\paragraph{The question.}
A powder of a model gate dielectric contains one kind of $^{29}$Si site, with an assumed shift anisotropy $\delta/2\pi=2$~kHz and an assumed asymmetry $\eta=0$. It spins at the magic angle at $\omega_r/2\pi=1$~kHz. How do the spectral moments $M_2$, $M_3$, $M_4$ and the sideband pattern respond when (a) the spinning rate is doubled, (b) the field is doubled, (c) $\delta$ changes sign, (d) $\eta$ is raised to 1 at fixed $\delta$, (e) the rotor angle is increased by $\varepsilon=0.02$~rad? All numbers belong to this model site.

\paragraph{On the premises.}
The spins $\tfrac12$ are isolated, do not relax and are excited equally by an ideal pulse at $t=0$. Crystallite orientations are uniformly distributed, and $\langle\cdots\rangle$ is their average. In high field the rotating-frame Hamiltonian is
\begin{equation}
H(t)=\hbar\,[\omega_{\rm iso}+\Omega(t)]\,I_z,\qquad \Omega=\mathbf n\cdot A\,\mathbf n .
\end{equation}
Here $\mathbf n$ is the field direction and $A$ the traceless symmetric shift tensor in angular frequency units, proportional to the field. Its principal values are $-\delta(1+\eta)/2$, $-\delta(1-\eta)/2$ and $\delta=\omega_{zz}-\omega_{\rm iso}$. The signal is the expectation value of $I_+$, and frequencies are counted from $\omega_{\rm iso}$.

\paragraph{Why the echo is complete.}
Since $[H(t),H(t')]=0$, the propagator needs no time ordering and each crystallite accumulates a phase. The normalised signal is
\begin{equation}
G(t)=\langle e^{i\Phi(t)}\rangle,\qquad \Phi(t)=\int_0^t\Omega(t')\,dt' .
\end{equation}
Take rotor-fixed axes with axis 3 along the spinning axis, at angle $\theta$ to the field. Then $\mathbf n=(\sin\theta\cos\psi,\sin\theta\sin\psi,\cos\theta)$ with $\psi=\omega_rt+\gamma$, where $\gamma$ specifies the crystallite's azimuth about the rotor axis. With $P_2(x)=(3x^2-1)/2$,
\begin{equation}
\begin{split}
\Omega={}&A_{33}P_2(\cos\theta)+\sin2\theta\,(A_{13}\cos\psi+A_{23}\sin\psi)\\
&+\sin^2\theta\,\bigl[\tfrac12(A_{11}-A_{22})\cos2\psi+A_{12}\sin2\psi\bigr].
\end{split}
\end{equation}
The oscillating terms integrate to zero over a period $T=2\pi/\omega_r$, so for integer $k$
\begin{equation}\label{eq:echo}
\Phi(kT)=kT\,A_{33}P_2(\cos\theta).
\end{equation}
At the magic angle, $\cos^2\theta=\tfrac13$, this vanishes for every crystallite. Hence $G(kT)=1$ at any spinning rate: these are the Maricq--Waugh rotational echoes.

\paragraph{Why no sideband is negative.}
At the magic angle $\Phi=\chi(\omega_rt+\gamma)-\chi(\gamma)$, where $\chi$ is periodic and $d\chi/d\psi=\Omega/\omega_r$. Expand $e^{i\chi(\psi)}=\sum_Nc_Ne^{iN\psi}$. Averaging over $\gamma$ removes the cross terms and leaves
\begin{equation}
G(t)=\sum_NW_Ne^{iN\omega_rt},\qquad W_N=\langle|c_N|^2\rangle\ge0,\qquad\sum_NW_N=1 .
\end{equation}

\paragraph{Where the spinning rate drops out.}
Define $M_n=(-i\,d/dt)^nG$ at $t=0$; at the magic angle this is $\sum_N(N\omega_r)^nW_N$. Differentiation gives $M_1=\langle\Omega\rangle$ and
\begin{align}
M_2&=\langle\Omega^2-i\dot\Omega\rangle,\\
M_3&=\langle\Omega^3-3i\Omega\dot\Omega-\ddot\Omega\rangle,\\
M_4&=\langle\Omega^4-6i\Omega^2\dot\Omega-3\dot\Omega^2-4\Omega\ddot\Omega+i\dddot\Omega\rangle .
\end{align}
A shift in time is a shift in $\gamma$, so every total time derivative averages to zero. This also gives $\langle\Omega\ddot\Omega\rangle=-\langle\dot\Omega^2\rangle$. What remains is
\begin{equation}
M_2=\langle\Omega^2\rangle,\qquad M_3=\langle\Omega^3\rangle,\qquad M_4=\langle\Omega^4\rangle+\langle\dot\Omega^2\rangle .
\end{equation}
At any instant $\mathbf n$ is uniformly distributed in the principal frame, as in a static powder. With polar angles $\vartheta,\varphi$ in that frame, $\Omega=\tfrac12\delta(3\cos^2\vartheta-1-\eta\sin^2\vartheta\cos2\varphi)$. Integration over the sphere gives $M_1=0$ and
\begin{equation}\label{eq:m23}
M_2=\frac{\delta^2(3+\eta^2)}{15},\qquad M_3=\frac{2\delta^3(1-\eta^2)}{35},\qquad\langle\Omega^4\rangle=\frac{15}{7}M_2^2 .
\end{equation}
Neither $\omega_r$ nor $\theta$ appears.

\paragraph{Where it returns.}
The vector $\mathbf n$ moves with speed $\omega_r\sin\theta$ along a unit vector $\mathbf u\perp\mathbf n$, so $\dot\Omega=2\omega_r\sin\theta\;\mathbf u\cdot A\mathbf n$. In the powder, $\mathbf u$ is uniformly distributed in the plane normal to $\mathbf n$, and the projection of $A\mathbf n$ on that plane has squared length $|A\mathbf n|^2-\Omega^2$. Since $\operatorname{tr}A^2=15M_2/2$,
\begin{equation}
\langle(\mathbf u\cdot A\mathbf n)^2\rangle=\tfrac12\bigl(\tfrac13\operatorname{tr}A^2-M_2\bigr)=\tfrac34M_2 ,
\end{equation}
and therefore
\begin{equation}\label{eq:m4}
M_4=\tfrac{15}{7}M_2^2+3\sin^2\theta\;\omega_r^2M_2 .
\end{equation}
At the magic angle the last term is $2\omega_r^2M_2$. In the reference state the first term makes up the fraction $w=0.462$ of $M_4$.

\paragraph{How a spectrum narrows at fixed $M_2$.}
Let $S=1-W_0$ be the total sideband weight. Every sideband has $N^2\ge1$, which bounds $S$ from above. The Cauchy--Schwarz inequality, applied to the sums over $N\ne0$, bounds it from below:
\begin{equation}\label{eq:bounds}
M_2^2/M_4\le S\le M_2/\omega_r^2 .
\end{equation}
As $\omega_r$ grows, the centreband takes up the intensity, while weak and distant sidebands carry the whole second moment.

\paragraph{Prediction (a): twice the rate.}
$M_2$ and $M_3$ stay fixed. The second term of Eq.~\eqref{eq:m4} quadruples, so $M_4$ rises by the factor $4-3w=2.62$. The bounds \eqref{eq:bounds} move from $0.215\le S\le0.800$ to $0.0824\le S\le0.200$. These intervals do not overlap, so $S$ must fall.

\paragraph{Prediction (b): twice the field.}
Now $\delta$ doubles. $M_2$ grows by a factor 4, $M_3$ by 8 and $M_4$ by $16w+4(1-w)=9.54$. Since $\chi$ scales as $\delta/\omega_r$, the weights are those obtained by halving the rate. The sum $\sum_NN^2W_N$ quadruples, so weight moves outward, and the lower bound on $S$ rises to 0.361.

\paragraph{Prediction (c): opposite sign.}
Reversing $\Omega$ conjugates $G$ and exchanges $W_N$ with $W_{-N}$. Thus $M_3$ changes sign, while $M_2$, $M_4$ and $S$ stay fixed. To find the stronger side, put $\Delta_N=W_N-W_{-N}$. The odd moments require
\begin{equation}
\sum_{N>0}N\Delta_N=0,\qquad\sum_{N>0}N^3\Delta_N=M_3/\omega_r^3 .
\end{equation}
Truncation at $N=2$ gives the estimates $\Delta_2\approx M_3/6\omega_r^3=0.0762$ and $\Delta_1\approx-2\Delta_2=-0.152$ for the reference state. For $\delta>0$ the stronger first sideband should thus lie on the negative side and the stronger second sideband on the positive side. Reversing $\delta$ swaps both.

\paragraph{Prediction (d): $\eta=1$.}
$M_2$ rises by the factor $4/3$ and $M_4$ by $\tfrac{16}{9}w+\tfrac43(1-w)=1.54$. The principal values become $-\delta,0,\delta$, so $-A$ is a rotated copy of $A$. The pattern is therefore symmetric, and $M_3=0$.

\paragraph{Prediction (e): a misset angle.}
$M_2$ and $M_3$ stay fixed. To first order in $\varepsilon$, $\sin^2\theta$ rises by $2\sqrt2\,\varepsilon/3$, so $M_4$ rises by the fraction $\sqrt2\,\varepsilon(1-w)$, or 1.52\,\%. Also $P_2(\cos\theta)\approx-\sqrt2\,\varepsilon$, so the phase \eqref{eq:echo} no longer vanishes. With $\langle A_{33}\rangle=0$ and $\langle A_{33}^2\rangle=M_2$, the first echo loses $1-|G(T)|\approx\varepsilon^2M_2T^2$, or 1.26\,\%.

\paragraph{The calculated moments.}
Equations~\eqref{eq:m23} and \eqref{eq:m4} give:
\begin{center}
\begin{tabular}{lccc}
 & $M_2/(2\pi)^2$ & $M_3/(2\pi)^3$ & $M_4/(2\pi)^4$\\
 & kHz$^2$ & kHz$^3$ & kHz$^4$\\ \hline
reference & 0.800 & 0.457 & 2.97\\
(a) & 0.800 & 0.457 & 7.77\\
(b) & 3.20 & 3.66 & 28.3\\
(c) & 0.800 & $-0.457$ & 2.97\\
(d) & 1.07 & 0 & 4.57\\
(e) & 0.800 & 0.457 & 3.02
\end{tabular}
\end{center}
In case (e), $M_4$ rises by 1.51\,\%. Averaging $e^{i\Phi(T)}$ from Eq.~\eqref{eq:echo} without expansion gives an echo loss of 1.24\,\%.

\paragraph{The calculated sidebands.}
For $\eta=0$, let $\beta$ be the angle between the unique axis and the rotor axis. Then $\Omega=\delta P_2(\cos\beta\cos\theta+\sin\beta\sin\theta\cos\psi)$, and at the magic angle
\begin{align}
\chi&=\frac{\delta}{\omega_r}\Bigl(\frac{\sin2\beta\,\sin\psi}{\sqrt2}+\frac{\sin^2\beta\,\sin2\psi}{4}\Bigr),\\
W_N&=\int_0^{\pi/2}\Bigl[\frac1\pi\int_0^\pi\cos(\chi-N\psi)\,d\psi\Bigr]^2\sin\beta\,d\beta .
\end{align}
Numerical integration yields:
\begin{center}
\begin{tabular}{lcccccc}
 & $W_{-2}$ & $W_{-1}$ & $W_0$ & $W_1$ & $W_2$ & $S$\\ \hline
reference & 0.019 & 0.230 & 0.553 & 0.123 & 0.063 & 0.447\\
(a) & 0.005 & 0.069 & 0.861 & 0.052 & 0.013 & 0.139\\
(b) & 0.152 & 0.339 & 0.161 & 0.063 & 0.157 & 0.839\\
(c) & 0.063 & 0.123 & 0.553 & 0.230 & 0.019 & 0.447
\end{tabular}
\end{center}
$S$ falls in (a) and rises in (b), within the bounds \eqref{eq:bounds}. The reference differences $\Delta_1=-0.107$ and $\Delta_2=0.0438$ have the predicted signs and are smaller in magnitude than the truncated estimates.

The bounds \eqref{eq:bounds} can be compared with the calculated sideband weight $S$ over a range of spinning rates, as the figure does for $\delta/2\pi=2$~kHz and $\eta=0$ at the magic angle. The vertical lines mark the reference state at 1~kHz, case (a) at 2~kHz, and the rate of 0.5~kHz, which gives the same weights as the doubled field of case (b). At slow spinning the upper bound exceeds 1 and says nothing; at fast spinning both bounds fall as $\omega_r^{-2}$ and confine $S$ to within about a factor of 2, although $M_2$ stays fixed.

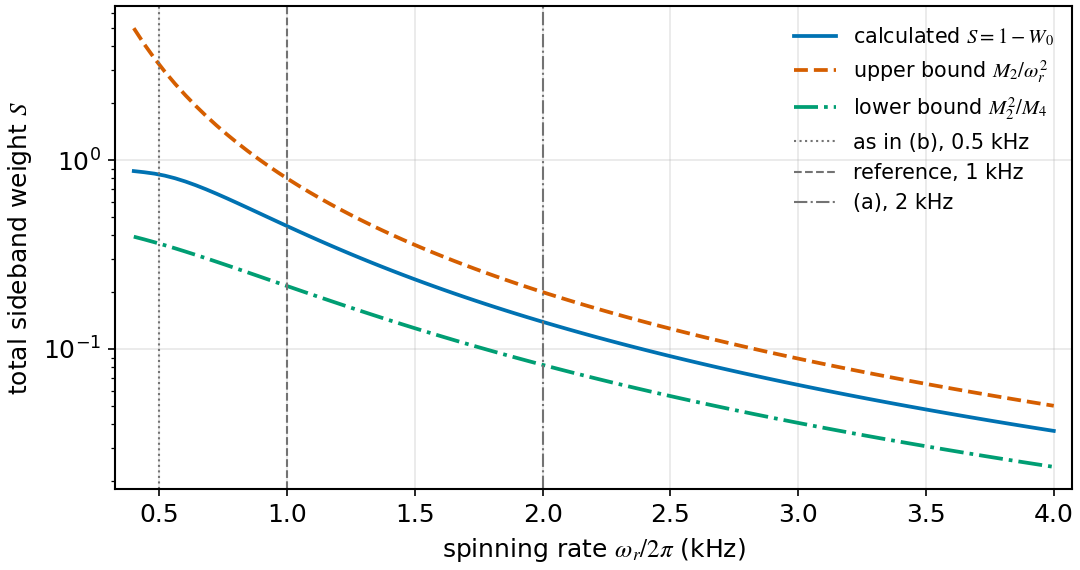

Summing the reference sidebands over $|N|\le7$ gives $M_n/(2\pi)^n=0.800$~kHz$^2$, 0.457~kHz$^3$ and 2.97~kHz$^4$ for $n=2,3,4$. At twice the rate, the sum over $|N|\le5$ gives 0.800~kHz$^2$, 0.457~kHz$^3$ and 7.77~kHz$^4$. The two patterns share their second and third moments, and their fourth moments differ as Eq.~\eqref{eq:m4} requires.